Tall-skinny QR (TSQR) in Anderson mixing: response to changed conditions

Question

A spin-polarised Fe slab calculation stores n = 20 residuals as columns of an m × n matrix A. Assume a 64 × 64 × 256 grid per spin channel, so m = 2.10 × 10⁶, with rows split evenly over p = 1024 ranks. How does the time to factorise A = QR respond to doubling p, m, n or the latency?

Anderson mixing minimises ‖Ac‖ subject to Σcⱼ = 1. Q has orthonormal columns, so ‖Ac‖ = ‖Rc‖: R suffices.

Model

Take p = 2^L and m/p ≥ n, and factorise from scratch. Times add along the critical path. Assume γ = 0.1 ns per flop, β = 1 ns per word and latency α = 5 μs per message; a pairwise exchange counts as one message. Flop counts keep terms cubic in the matrix dimensions. A Householder reflection of length ℓ costs 4ℓ flops per column updated.

Tree. Each rank factorises its b = m/p rows. Summing over columns j,

Σ 4(b − j + 1)(n − j) → 2bn² − (2/3)n³ flops.

At each of L = log₂p levels, partners exchange triangles of n(n + 1)/2 words, stack them and refactorise. Reflection j has length j + 1, so a merge costs

Σ 4(j + 1)(n − j) → (2/3)n³ flops.

Each merge preserves R₁ᵀR₁ + R₂ᵀR₂, so finally RᵀR = AᵀA. Hence

T_tree = γ[2mn²/p + (2/3)n³(L − 1)] + βLn(n + 1)/2 + αL.

Column-wise Householder QR. Column j needs one L-step reduction for its norm and, for j < n, another for n − j inner products. With flops shared evenly,

T_col = γ[2mn² − (2/3)n³]/p + βLn(n + 1)/2 + (2n − 1)αL.

Reasoning

For estimates keep the local work w = 2γmn²/p = 164 μs and the latency terms, 50 μs (tree) and 1950 μs (column-wise). Local work dominates the tree, latency the column-wise scheme. Define S = T_col/T_tree.

1. Double p. Local work halves and one level is added. Tree: α − w/2 = −76.9 μs. Column-wise: (2n − 1)α − w/2 = +113 μs. The signs are opposite; S rises.

2. Double m (a cell twice as thick at fixed grid spacing). Communication is unchanged. Both times gain w, so S falls towards 1.

3. Double n. Local work quadruples. The tree sends no extra messages and gains 3w = 492 μs. The column-wise scheme gains 3w + 2nαL = 2492 μs. Its dominant term roughly doubles while the tree's quadruples, so S falls.

4. Double α. Each time gains its own latency term. The increments stand in the ratio 2n − 1 > S, so S rises.

Calculation

The full formulas give, with times in μs:

Case | T_tree | change | T_col | change | S
Base | 221 | 0 | 2116 | 0 | 9.59
2p | 145 | -76 | 2229 | +113 | 15.4
2m | 385 | +164 | 2280 | +164 | 5.93
2n | 752 | +531 | 4614 | +2498 | 6.14
2α | 271 | +50 | 4066 | +1950 | 15.0

All predicted signs hold. At doubled n the tree exceeds its estimate by 39.7 μs, supplied by the n³ and word terms.

The response to p changes sign. One tree level costs s = (2/3)γn³ + βn(n + 1)/2 + α = 5.74 μs, and

T_tree(2p) − T_tree(p) = s − γmn²/p.

Doubling therefore pays while p < γmn²/s = 1.46 × 10⁴. In this model the tree is fastest at p = 16384; the same argument puts the column-wise optimum at p = 512.

Compared with the column-wise scheme, the tree keeps gaining from added ranks to much larger p, as the plot of both times shows for m = 2.10 × 10⁶, n = 20 and α = 5 μs, with γ and β unchanged and L = log₂p treated as continuous. At small p both curves follow the local work w = 2γmn²/p; each leaves it as its latency term takes over, which happens sooner for the column-wise scheme because its term is 2n − 1 times larger. The vertical lines mark the best power of two for each scheme.

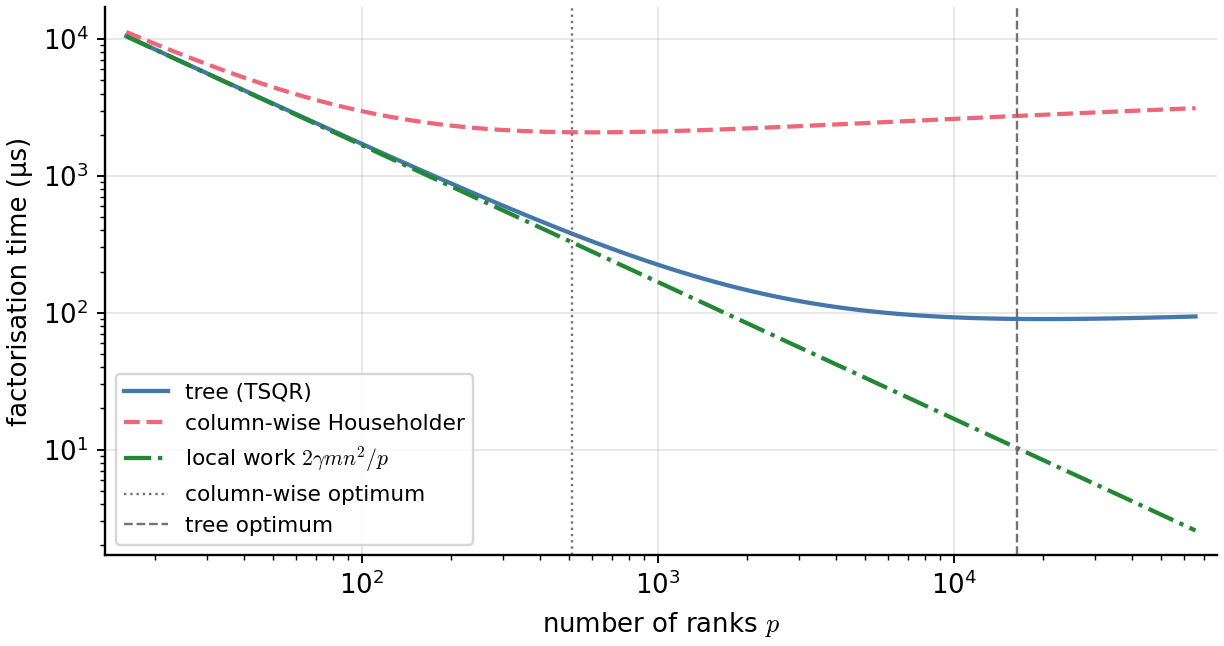

